PINNING IN THREE-FERMION STATES: MARGIN COMMENTS WITH PROBLEMS

The statement under comment. Let Ψ be a normalised pure state of three fermions in a six-dimensional spin-orbital space. Its one-particle density matrix is γ_pq = ⟨Ψ|a†_q a_p|Ψ⟩, with trace 3. The eigenvalues n1 ≥ n2 ≥ … ≥ n6 are the occupations, and the eigenvectors are the natural spin orbitals 1, …, 6. Then

n1 + n6 = n2 + n5 = n3 + n4 = 1,
D = n5 + n6 − n4 ≥ 0.

If D = 0, the state is called pinned, and the natural spin orbitals can be chosen so that

Ψ = a|123⟩ + b|145⟩ + c|246⟩.

Here |pqr⟩ = a†_p a†_q a†_r|0⟩. The words "can be chosen" matter when occupations coincide, because the natural orbitals are then not fixed by γ.

COMMENT 1, on the origin of the pairs

Problem 1. Show that orthonormal spin orbitals u1, u2, u3, v1, v2, v3 exist in which every determinant of Ψ contains one member of each pair {u_j, v_j}.

Solution. Choose u1, u2, u3 so that the overlap |⟨u1u2u3|Ψ⟩| is as large as possible. The maximum exists, since a continuous function on a compact set attains it. It is positive, since determinants span the space. Fix phases so that the overlap is a > 0, and complete the basis with any v1, v2, v3.

Let s be the coefficient of the determinant in which u_i is replaced by v_j. Rotating u_i into cos θ u_i + e^{iφ} sin θ v_j changes the overlap to

a cos θ + s e^{−iφ} sin θ.

Its largest modulus over θ and φ is √(a² + |s|²). As a is already maximal, s = 0. All nine single replacements are absent.

The double replacements have coefficients M_ij, where i labels the u orbital that stays and j labels the pair state |v2v3⟩, |v3v1⟩ or |v1v2⟩ for j = 1, 2, 3. A unitary V among the v orbitals acts on these pair states as det(V) V*, by the cofactor formula for a unitary matrix. Any desired unitary W on the pair states can be reached: take V = e^{iφ}W* with e^{2iφ} = det W, which gives det(V) V* = W. Independent unitaries therefore act on the two indices of M, and a singular value decomposition makes M diagonal. The rotation among the u orbitals changes |u1u2u3⟩ by a phase and creates no single replacements. What remains is

Ψ = a|u1u2u3⟩ + b1|u1v2v3⟩ + b2|u2v3v1⟩ + b3|u3v1v2⟩ + d|v1v2v3⟩,

with the phase absorbed in a. Each of the five determinants takes one orbital from each pair.

COMMENT 2, on "n1 + n6 = n2 + n5 = n3 + n4 = 1"

Problem 2. Derive the three equalities from the form in Problem 1.

Solution. If p and q belong to different pairs, a†_q a_p empties one pair and doubly fills another. The result is orthogonal to Ψ, so γ_pq = 0. Hence γ consists of three 2 × 2 blocks. Each pair holds one particle, so each block has trace 1 and eigenvalues λ and 1 − λ.

Take the larger eigenvalue of each block, at least 1/2, and sort the three: these are n1, n2, n3. Their partners are n6, n5, n4, because the largest value has the smallest partner. The equalities follow.

Diagonalising a block rotates orbitals within a pair and preserves the rule of one particle per pair. In natural spin orbitals Ψ therefore contains at most eight determinants, each with one orbital from {3,4}, one from {2,5} and one from {1,6}.

COMMENT 3, on "D ≥ 0"

Problem 3. Write D as a sum of two non-negative terms.

Solution. Let N_p = a†_p a_p, and let w = ⟨N1N2⟩ be the probability that orbitals 1 and 2 are both filled. On the eight determinants N1 = 1 − N6 and N2 = 1 − N5, so

w = ⟨(1 − N6)(1 − N5)⟩ = 1 − n5 − n6 + ⟨N5N6⟩.

With n4 = 1 − n3 this becomes

D = (n3 − w) + ⟨N5N6⟩.

The second term is a probability. For the first, collect the part of Ψ in which 1 and 2 are filled. Its third particle is in a combination of orbitals 3 and 4, which we write √w ψ with ψ normalised. If w = 0, then n3 − w ≥ 0 at once. If w > 0, the occupation of ψ in the full state is w + Q, where Q ≥ 0 comes from the parts of Ψ with 1 and 2 not both filled. These contributions add without interference, since the other two particles are in orthogonal states. As ψ lies in the {3,4} block, whose largest eigenvalue is n3,

w + Q ≤ n3.

So n3 − w ≥ Q ≥ 0, and D ≥ 0.

COMMENT 4, on "saturation restricts Ψ"

Problem 4. Find all states with D = 0, including those with coinciding occupations.

Solution. If D = 0, both terms of Problem 3 vanish: ⟨N5N6⟩ = 0 and w = n3. The second equality also forces Q = 0, and w = n3 ≥ 1/2 ensures that ψ exists.

First, ⟨N5N6⟩ = 0 removes |356⟩ and |456⟩.

Second, ψ has the occupation n3, the largest eigenvalue of its block, so ψ is an eigenvector. If n3 > n4, it is orbital 3 up to a phase. If n3 = n4, every orthonormal pair in the block is natural, and we name ψ orbital 3 and its orthogonal partner orbital 4. This removes |124⟩.

Third, Q = 0 says that orbital 3 is empty unless 1 and 2 are both filled. This removes |135⟩ and |236⟩.

Of eight determinants three are left: |123⟩, |145⟩ and |246⟩. This is the stated form.

Conversely, take that form with |a|² ≥ 1/2 and |b| ≥ |c|. Any two of its determinants differ in two orbitals, so γ is diagonal, with

n1 = |a|² + |b|², n2 = |a|² + |c|², n3 = |a|²,
n4 = |b|² + |c|², n5 = |b|², n6 = |c|².

The order is correct and D = 0. A pinned state thus reveals the moduli of its coefficients through n3, n5 and n6.

COMMENT 5, on spin

Problem 5. Three electrons occupy three spatial orbitals, two with spin ↑ and one with spin ↓. Express D through the occupations of the ↓ orbitals.

Solution. Two ↑ electrons in three orbitals amount to one hole in the filled ↑ shell |F⟩ = a†_1↑ a†_2↑ a†_3↑|0⟩. Hence

Ψ = Σ_kl C_kl a†_l↓ a_k↑|F⟩,

with a 3 × 3 matrix C whose squared moduli sum to 1. Its singular value decomposition is C = Σ_m s_m x_m y_mᵀ, with orthonormal vectors x_m and orthonormal vectors y_m. Let ↓m be the ↓ orbital with coefficients y_m, and ↑m the ↑ orbital with coefficients x_m*. Then Ψ is a sum of three determinants: in the m-th, ↑m is empty and ↓m is filled. Any two of them differ in two spin orbitals, so these orbitals are natural. With p_m = s_m² and p1 ≥ p2 ≥ p3,

occupation of ↓m = p_m, occupation of ↑m = 1 − p_m, p1 + p2 + p3 = 1.

In descending order the six values are 1 − p3, 1 − p2, max(p1, 1 − p1), min(p1, 1 − p1), p2, p3. Therefore

D = p2 + p3 − min(p1, 1 − p1) = max(0, 1 − 2p1).

The state is pinned exactly when p1 ≥ 1/2. Spin thus reduces the question of pinning to the largest squared singular value of C.

COMMENT 6, on the Hamiltonian of H3

Problem 6. Model H3 in a minimal basis by three orthonormal orbitals, one on each atom, formed from the three 1s functions. The Hamiltonian keeps equal site energies, set to zero, a hopping element −t between neighbours and a repulsion U for two electrons on one atom, with t > 0 and U > 0. Derive the eigenvalue equation for C.

Solution. Let A_kl = 1 for neighbours and 0 otherwise, so that the one-electron matrix is h = −tA. For the ↑ electrons, T = Σ_ij h_ij a†_i↑ a_j↑ gives T|F⟩ = 0, since h has zero trace. The commutator [T, a_k↑] = −Σ_j h_kj a_j↑ then shows that the hole moves with −h. The ↓ electron moves with h. On C these actions are −hC and Ch.

The site of the hole carries no ↑ electron, and every other site carries one. The repulsion is therefore U if k ≠ l and 0 if k = l. Altogether

E C = t(AC − CA) + U(C − diag C),

where diag C keeps the diagonal of C. The unit matrix solves this with E = 0. It has p1 = p2 = p3 = 1/3, hence D = 1/3.

COMMENT 7, on linear H3

Problem 7. Atom 2 is the centre of the chain, so A12 = A23 = 1 and A13 = 0. Show that the ground state with two ↑ electrons and one ↓ electron is pinned for every U > 0.

Solution. The reflection 1 ↔ 3 sorts the matrices C into even and odd ones. An even C has the form

row 1: (a, b, c)
row 2: (d, e, d)
row 3: (c, b, a).

The letters a to e now denote matrix elements. The eigenvalue equation gives

E a = t(d − b), E e = −2t(d − b), (E − U)c = t(d − b),
(E − U)b = t(e − a − c), (E − U)d = −t(e − a − c).

For E different from 0 and U it follows that e = −2a, b = −d, E a = 2td, (E − U)c = 2td and (E − U)d = t(3a + c). Eliminating a, c and d yields G(E) = 0 with

G(E) = E(E − U)² − 8t²E + 6t²U.

Since G(E) → −∞ for E → −∞, G(0) = 6t²U > 0, G(U) = −2t²U < 0 and G(E) → +∞ for E → +∞, there is exactly one negative root.

The same elimination for odd C gives E(E − U) = 2t² or (E − U)² = 2t². At the negative solution of the first, G = −8t⁴/E − 2t²E > 0. At the lower solution of the second, E = U − √2 t, G = 6√2 t³ > 0. The lowest root of G lies below both. The ground state is therefore even, unique in this spin sector, and has E < 0.

Now bound p1. It is the largest eigenvalue of CC†, so it is at least as large as the squared norm of any row of C. Likewise, C†C shows that it is at least the squared norm of any column. For a real even C with e = −2a, normalisation reads 6a² + 2b² + 2c² + 2d² = 1, and

(norm of row 2)² − 1/2 = a² − c² + d² − b²,
(norm of column 2)² − 1/2 = a² − c² + b² − d².

The relation (E − U)c = E a with E < 0 < U gives |c| ≤ |a|. At least one of the two differences is then non-negative, so p1 ≥ 1/2 and D = 0.

For numbers, take an assumed U = 12 eV and two assumed hoppings: t = 3 eV for a compact chain and t = 0.5 eV for a stretched one. The root of G and the eigenvalues of CC† give, with entries rounded separately:

compact: n4 = 0.1341, n5 = 0.0764, n6 = 0.0577
stretched: n4 = 0.3200, n5 = 0.1616, n6 = 0.1584

The weight n3 of |123⟩ falls from 0.8659 to 0.6800, while D stays at zero. Pinning restricts the form of the state and does not require one dominant determinant with weight near 1.

The limit U → ∞ at fixed t makes this explicit. From G(E) = 0 and E < 0, |E| ≤ 6t²U/(U² − 8t²) once U² > 8t², so E → 0. Then c/a = E/(E − U) → 0 and d/a = E/(2t) → 0. The matrix C becomes proportional to diag(1, −2, 1), with p = 2/3, 1/6, 1/6 and D = 0.

COMMENT 8, on equilateral H3

Problem 8. Now all three pairs of atoms are neighbours. Decide whether the ground level is pinned.

Solution. Let r_k be the sum of row k of C and q_l the sum of column l. Then (AC − CA)_kl = q_l − r_k, and

E C_kk = t(q_k − r_k), (E − U)C_kl = t(q_l − r_k) for k ≠ l.

Number the atoms 0, 1, 2 modulo 3 and put ω = e^{2πi/3}. Cyclic symmetry permits C_{k,k+j} = ω^{mk} x_j with m = 0, 1 or 2. For m = 0 all row and column sums agree, and the energies are 0, U and U. The cases m = 1 and m = 2 are complex conjugates. Take m = 1 and define

X = x0 + x1 + x2,
Y = x0 + ω²x1 + ωx2,
Z = x0 + ωx1 + ω²x2.

Then r_k = ω^k X and q_l = ω^l Y. For E < 0 put g = t/E and f = t/(E − U). The eigenvalue equation becomes

X = g(Y − X) − f(Y + 2X),
Y = g(Y − X) + f(2Y + X),
Z = (g − f)(Y − X).

Subtracting the first line from the second gives Y(1 − 3f) = X(1 + 3f). Inserting this in the first gives 6gf = 1 − 3f², and the third then gives Z = X(1 + 3f). With the positive variable z = −3f = 3t/(U − E),

Y = X(1 − z)/(1 + z), Z = X(1 − z),
E/t = −6z/(3 − z²), U/t = 3/z − 6z/(3 − z²).

Negative E needs z² < 3. In that range U/t decreases with z and vanishes at z = 1, so each U > 0 has exactly one z between 0 and 1. The ground level in this spin sector is thus twofold, with one state for m = 1 and one for m = 2.

The factors ω^k multiply the rows of C by phases and leave its singular values unchanged. The remaining matrix is circulant, with eigenvalues X, Z and Y and orthogonal eigenvectors. Therefore p1 : p2 : p3 = |X|² : |Z|² : |Y|², and

1/p1 = 1 + (1 − z)² + (1 − z)²/(1 + z)².

The right side decreases with z. It equals 2 at z = 0.2253, which corresponds to U/t = 12.86. Below this ratio the cyclic states are pinned. Above it they are not, and D = 1 − 2p1. For the assumed parameters of Problem 7, now used for triangles:

compact, U/t = 4.0: n4 = 0.2073, n5 = 0.1474, n6 = 0.0599, D = 0
stretched, U/t = 24: n4 = 0.4209, n5 = 0.3232, n6 = 0.2559, D = 0.1582

For U/t → ∞, z → 0 and all three p_m tend to 1/3, so D → 1/3.

The level also contains other states. Return to the labels 1, 2, 3. The reflection 1 ↔ 3 exchanges m = 1 and m = 2, so one combination of the two states is even and one is odd. Both can be taken real, because the Hamiltonian is real.

The even one has zero trace, as both cyclic states have, and hence e = −2a. Its first and third column sums agree, so the equations for C11 and C13 give (E − U)c = E a and |c| ≤ |a|. These are the premises of the bound in Problem 7, and p1 ≥ 1/2 follows.

The odd one maps vectors even under the reflection to odd ones, and odd to even. The odd vectors form a one-dimensional space, so each of the two maps has rank at most 1 and C has rank at most 2. Then p3 = 0, p1 + p2 = 1 and p1 ≥ 1/2.

U/t is varied along the horizontal axis, and the curves give p1 for the even, odd and cyclic states of the equilateral ground level, with all three hoppings equal. The even and odd states stay above the pinning limit p1 = 1/2, while the cyclic states fall below it at U/t = 12.86.

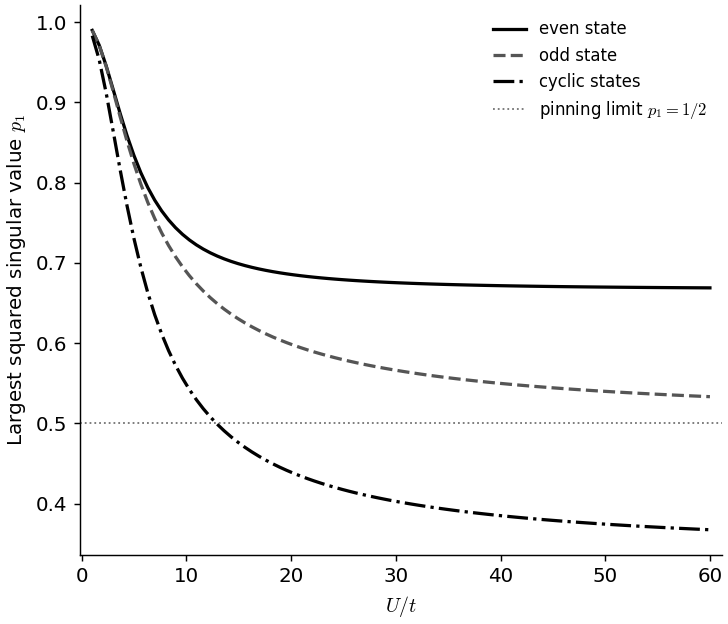

Both reflection-adapted states are pinned for every U > 0, while the cyclic states of the same energy lose pinning above U/t = 12.86. For equilateral H3 in this model, pinning is therefore a property of the chosen state and not of the energy level. For linear H3, the ground state with two ↑ electrons and one ↓ electron is unique, and it has the form a|123⟩ + b|145⟩ + c|246⟩ for every U > 0.